# Diffusion-controlled sliding of a wavy grain boundary

Two grains joined along a wavy boundary can slide past each other if atoms leave the places where the grains would overlap and fill the places where they would part. The result derived here is the steady sliding speed when this transport sets the pace:

$$
U=\frac{8}{\pi}\,\frac{\tau\Omega}{k_BT}\,\frac{L}{H^2}\,D_L\left[1+\frac{\pi\delta D_B}{L D_L}\right].
$$

Here $\tau$ is the applied shear stress, $L$ the wavelength of the boundary, $H$ its peak-to-valley height, $\Omega$ the atomic volume and $\delta$ the boundary width. $D_L$ and $D_B$ are the lattice and boundary diffusivities, $k_B$ is Boltzmann's constant and $T$ the absolute temperature.

## Premises and conventions

The problem is two-dimensional: nothing varies along the direction perpendicular to the $x$–$y$ plane. The mean boundary is the line $y=0$, and its profile is

$$
Y(x)=\frac H2\cos qx,\qquad q=\frac{2\pi}{L}.
$$

The amplitude is therefore $H/2$. The lower grain is at rest, and the upper grain moves with velocity $(U,V)$. The shear stress $\tau$ pushes the upper grain towards positive $x$. Normal stress $\sigma$ is positive in tension.

The derivation uses these premises:

1. **Steady state.** The stresses do not change with time. Elastic strain rates are then zero, and without plastic flow inside the grains each grain moves as a rigid body. The profile stays fixed relative to the lower grain.
2. **Free local sliding.** The boundary transmits normal traction but no shear traction along its local tangent.
3. **Ideal source and sink.** Atoms can be added or removed anywhere on the boundary without an extra driving force, and both grains have the same diffusion potential where they meet.
4. **Linear, isotropic diffusion.** $D_L$ is the same in both grains, $D_B$ is uniform along the boundary, and both are independent of stress. The material has one diffusing species.
5. **Small slope.** The largest slope of the profile, $qH/2=\pi H/L$, is much smaller than one. The diffusion problem is solved to leading order in this slope.
6. **Remote grains.** Each grain extends far from the boundary compared with $L$, and no diffusion flux arrives from far away.

## Step 1: the volume that must be moved

The unit normal pointing from the lower into the upper grain is

$$
\mathbf n=\frac{(-Y',\,1)}{\sqrt{1+Y'^2}},\qquad Y'=\frac{dY}{dx}.
$$

The upper grain moves away from the boundary at the normal speed $(U,V)\cdot\mathbf n$. A length $dx$ along the mean boundary corresponds to a length $\sqrt{1+Y'^2}\,dx$ along the real one. The square roots cancel, so the volume opened per unit projected area and time is

$$
a(x)=V-UY'(x)=V+\frac{qHU}{2}\sin qx .
$$

Where $a>0$, a gap would open, and atoms must arrive to fill it. Where $a<0$, the grains would overlap, and atoms must leave. To keep the grains in contact, $a(x)$ must equal the volume of atoms delivered by diffusion.

## Step 2: the driving force and the fluxes

Suppose one atom is added to the boundary. The grains are pushed apart by the volume $\Omega$, and the normal traction does work $\sigma\Omega$ on them. Tension thus lowers the cost of adding the atom. With elastic energy terms of second order in stress left out of the model, the diffusion potential at the boundary is

$$
\mu=\mu_0-\Omega\sigma ,
$$

where $\mu_0$ is its value at zero normal stress. Atoms move from compressed to stretched parts of the boundary.

The Einstein relation gives a mobility $D_L/k_BT$. The force on an atom is $-\nabla\mu$, and there are $1/\Omega$ atoms per volume. The atomic flux in the lattice is therefore

$$
\mathbf j=-\frac{D_L}{\Omega k_BT}\nabla\mu .
$$

This equation also fixes the meaning of $D_L$: it is the diffusivity that enters the flux law for a gradient of potential. Multiplying by $\Omega$ turns the atomic flux into a volume flux.

The boundary is treated as a layer of width $\delta$ with the same atomic density. To leading order in slope, distance along the boundary equals distance along $x$. The volume current in the layer, per unit depth, is

$$
I_B=-\frac{\delta D_B}{k_BT}\frac{d\mu}{dx}.
$$

## Step 3: the potential inside the grains

No atoms are created or lost inside a grain, and the state is steady. Hence $\nabla\cdot\mathbf j=0$, which for uniform $D_L$ becomes Laplace's equation,

$$
\frac{\partial^2\mu}{\partial x^2}+\frac{\partial^2\mu}{\partial y^2}=0 .
$$

The potential has the period of the profile, so its values on the boundary can be written as a Fourier series. To leading order in slope these values are imposed at $y=0$. A term $\sin nqx$ or $\cos nqx$ on the boundary continues into the grains with the factor $e^{-nq|y|}$: this choice satisfies Laplace's equation, and its gradient vanishes far away. The full solution is

$$
\mu=\bar\mu+\sum_{n=1}^{\infty}\left(A_n\sin nqx+B_n\cos nqx\right)e^{-nq|y|}.
$$

A term linear in $y$ is absent because it would carry a flux from far away.

## Step 4: matching supply and demand

Three currents supply the boundary. Lattice diffusion brings volume down from the upper grain and up from the lower grain. Boundary diffusion adds volume wherever more current enters a short piece of the layer than leaves it. Together they deliver

$$
a(x)=\frac{D_L}{k_BT}\left(\left.\frac{\partial\mu}{\partial y}\right|_{0^+}-\left.\frac{\partial\mu}{\partial y}\right|_{0^-}\right)+\frac{\delta D_B}{k_BT}\left.\frac{\partial^2\mu}{\partial x^2}\right|_{y=0}.
$$

For the harmonic $n$, the derivative with respect to $y$ supplies a factor $-nq$ on the upper side and $+nq$ on the lower side. Their difference is $-2nq$. The second derivative along $x$ supplies $-n^2q^2$. Therefore

$$
a(x)=-\frac1{k_BT}\sum_{n=1}^{\infty}\left(2nqD_L+n^2q^2\delta D_B\right)\left(A_n\sin nqx+B_n\cos nqx\right).
$$

This series must equal the demand found in Step 1,

$$
a(x)=V+\frac{qHU}{2}\sin qx .
$$

Fourier terms are independent, so they can be compared one by one:

- The series has no constant term, so $V=0$. The grains slide without a mean separation.
- The demand has no cosine terms. The bracket multiplying each $B_n$ is positive, so every $B_n$ is zero.
- The demand has no sine terms with $n\ge2$, so those $A_n$ are zero too.
- The term $n=1$ remains and gives

$$
\frac{qHU}{2}=-\frac{qA_1}{k_BT}\left(2D_L+q\delta D_B\right).
$$

From $\mu=\mu_0-\Omega\sigma$, the normal stress has the form

$$
\sigma(x)=\bar\sigma+\sigma_1\sin qx,\qquad \sigma_1=-\frac{A_1}{\Omega}.
$$

Substituting $A_1=-\Omega\sigma_1$ and solving for the speed gives

$$
U=\frac{2\Omega\sigma_1}{k_BT\,H}\left(2D_L+q\delta D_B\right).
$$

The mean stress $\bar\sigma$ has dropped out. A uniform normal stress shifts the potential everywhere by the same amount and drives no flux.

## Step 5: linking the normal stress to the applied shear

The amplitude $\sigma_1$ is still unknown. It follows from the balance of forces.

The upper grain exerts the traction $\sigma\mathbf n$ on the lower grain. There is no tangential part, by premise 2. Over a projected length $dx$, the horizontal force per unit depth is $-\sigma Y'\,dx$, because the square roots in the normal and in the arc length cancel again.

Now consider the part of the upper grain between the boundary and a remote horizontal plane, one wavelength wide. The forces on its two vertical sides cancel by periodicity. The force $\tau L$ applied on the remote plane must then pass through the boundary:

$$
\tau L=-\int_0^L\sigma(x)Y'(x)\,dx .
$$

Insert $-Y'=(qH/2)\sin qx$. The part with $\bar\sigma$ integrates to zero, and the integral of $\sin^2qx$ over one wavelength is $L/2$. Thus

$$
\tau L=\sigma_1\frac{qH}{2}\frac L2,
\qquad
\sigma_1=\frac{4\tau}{qH}=\frac{2L}{\pi H}\,\tau .
$$

A flatter boundary has less inclined area to resist the shear, so its normal stress must be larger.

## Step 6: the sliding speed

Put this amplitude into the speed from Step 4 and use $q=2\pi/L$:

$$
\begin{aligned}
U&=\frac{2\Omega}{k_BT\,H}\,\frac{2L\tau}{\pi H}\left(2D_L+\frac{2\pi\delta D_B}{L}\right)\\
&=\frac{4}{\pi}\,\frac{\tau\Omega}{k_BT}\,\frac{L}{H^2}\;2D_L\left(1+\frac{\pi\delta D_B}{LD_L}\right).
\end{aligned}
$$

Collecting the factors gives the result:

$$
\boxed{\,U=\frac{8}{\pi}\,\frac{\tau\Omega}{k_BT}\,\frac{L}{H^2}\,D_L\left[1+\frac{\pi\delta D_B}{LD_L}\right]\,}
$$

One factor $1/H$ comes from kinematics: a lower profile requires less volume to be moved for a given slip. The other comes from the force balance: a lower profile raises the normal stress that drives diffusion. Together they give $1/H^2$.

## Step 7: a check through the energy balance

In the steady state, the work done by the shear stress must equal the energy dissipated by diffusion. This tests the factors in the result by a second route.

The dissipation per volume in the lattice is $-\mathbf j\cdot\nabla\mu$, or $D_L|\nabla\mu|^2/(\Omega k_BT)$. With the potential amplitude $\Omega\sigma_1$,

$$
|\nabla\mu|^2=\Omega^2\sigma_1^2q^2e^{-2q|y|},
$$

because the squares of sine and cosine add to one. Integration over $y$ through both grains gives a factor $1/q$. The lattice contribution per unit boundary area is therefore

$$
P_L=\frac{\Omega\sigma_1^2}{k_BT}\,qD_L .
$$

In the boundary layer, the mean of $(d\mu/dx)^2$ is $\Omega^2\sigma_1^2q^2/2$. Its contribution is

$$
P_B=\frac{\Omega\sigma_1^2}{k_BT}\,\frac{q^2\delta D_B}{2}.
$$

The mechanical power per unit area is $\tau U$. With $\tau=\sigma_1qH/4$ and the speed from Step 4,

$$
\tau U=\frac{\Omega\sigma_1^2q}{2k_BT}\left(2D_L+q\delta D_B\right)=P_L+P_B .
$$

The two sides agree term by term.

## Reading the result

**Two parallel paths.** The speed is a sum of a lattice part and a boundary part:

$$
U=\frac{8}{\pi}\frac{\tau\Omega}{k_BT}\frac{LD_L}{H^2}+8\,\frac{\tau\Omega}{k_BT}\frac{\delta D_B}{H^2}.
$$

The parts are equal at the wavelength

$$
L_c=\frac{\pi\delta D_B}{D_L}.
$$

For $L<L_c$ the boundary carries more of the volume, and for $L>L_c$ the lattice carries more.

**Effect of wavelength.** At fixed $H$, the boundary part does not depend on $L$. A longer wave lengthens the diffusion path, but it also raises the normal stress and lowers the volume that must be moved per unit area. These effects cancel. The lattice part grows in proportion to $L$.

**Effect of size at fixed shape.** If $H=rL$ with fixed $r$, the lattice part varies as $1/L$ and the boundary part as $1/L^2$. Enlarging the whole profile slows both.

**Effect of stress.** The speed is proportional to $\tau$. The boundary acts as a viscous interface with drag coefficient $\tau/U$, and this coefficient is proportional to $H^2$. Doubling the height at fixed wavelength makes sliding four times slower.

## Numerical illustration: a hot dwell in a solder joint

Consider a model of a recrystallised boundary in a tin solder joint, held at 100 °C during the hot dwell of a thermal cycle. With the zero of the Celsius scale at 273.15 K, the absolute temperature is 373.15 K. The shear stress is constant during the dwell, and the steady-state formula is applied to its full duration. The material parameters are assumed round values, so the results belong to the model and are not measured properties of tin.

| Quantity | Value | Status |
|---|---:|---|
| Shear stress $\tau$ | 1 MPa | given |
| Wavelength $L$ | 2000 nm | given |
| Peak-to-valley height $H$ | 100 nm | given |
| Dwell time | 600 s | given |
| Atomic volume $\Omega$ | 0.03 nm³ | assumed |
| Boundary width $\delta$ | 0.5 nm | assumed |
| Lattice diffusivity $D_L$ | 2 × 10⁻¹⁸ m²/s | assumed |
| Boundary diffusivity $D_B$ | 10⁻¹³ m²/s | assumed |

**Slope.** The largest slope, $\pi H/L$, is 0.157. The calculation uses the leading-order result at this slope.

**Normal stress.** The amplitude $\sigma_1=2L\tau/(\pi H)$ is 12.7 MPa, which exceeds the applied shear stress.

**Dominant path.** The ratio of the boundary part to the lattice part, $\pi\delta D_B/(LD_L)$, is 39.3. The crossover wavelength $L_c$ is 7.85 × 10⁴ nm, longer than the wavelength of this boundary. Boundary diffusion therefore carries most of the volume.

**Sliding speed.** The lattice part alone gives 0.00593 nm/s. Multiplying by one plus the ratio gives the total speed:

$$
U=U_{\text{lattice}}\left(1+\frac{\pi\delta D_B}{LD_L}\right),
$$

which is 0.239 nm/s. Over the dwell of 600 s, the upper grain of the model slides by 143 nm relative to the lower grain.

The plot below shows the sliding speed and its two parts against the wavelength, with the height held at 100 nm, the shear stress at 1 MPa and the temperature and material parameters unchanged. At short wavelengths the total stays close to the constant boundary part, and far above $L_c$ it follows the lattice part, which grows in proportion to $L$. The two parts cross at $L_c$, where the total is twice either one.

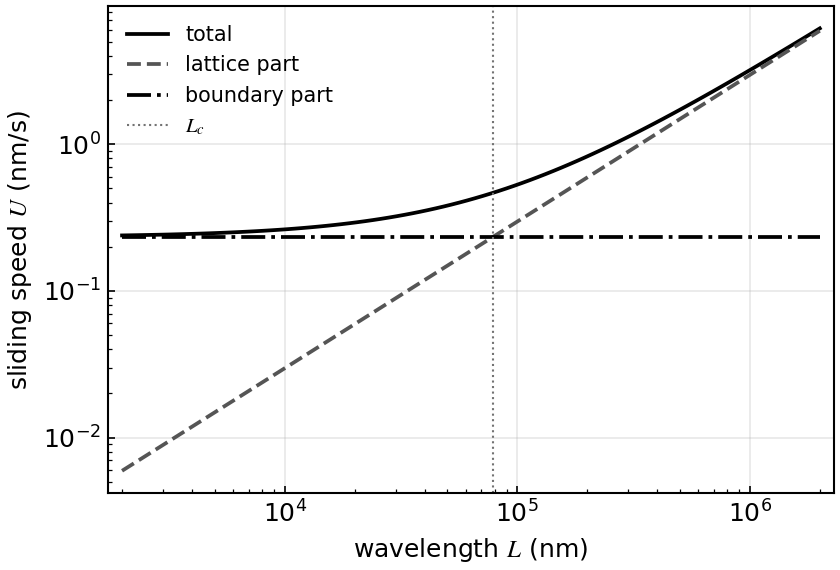

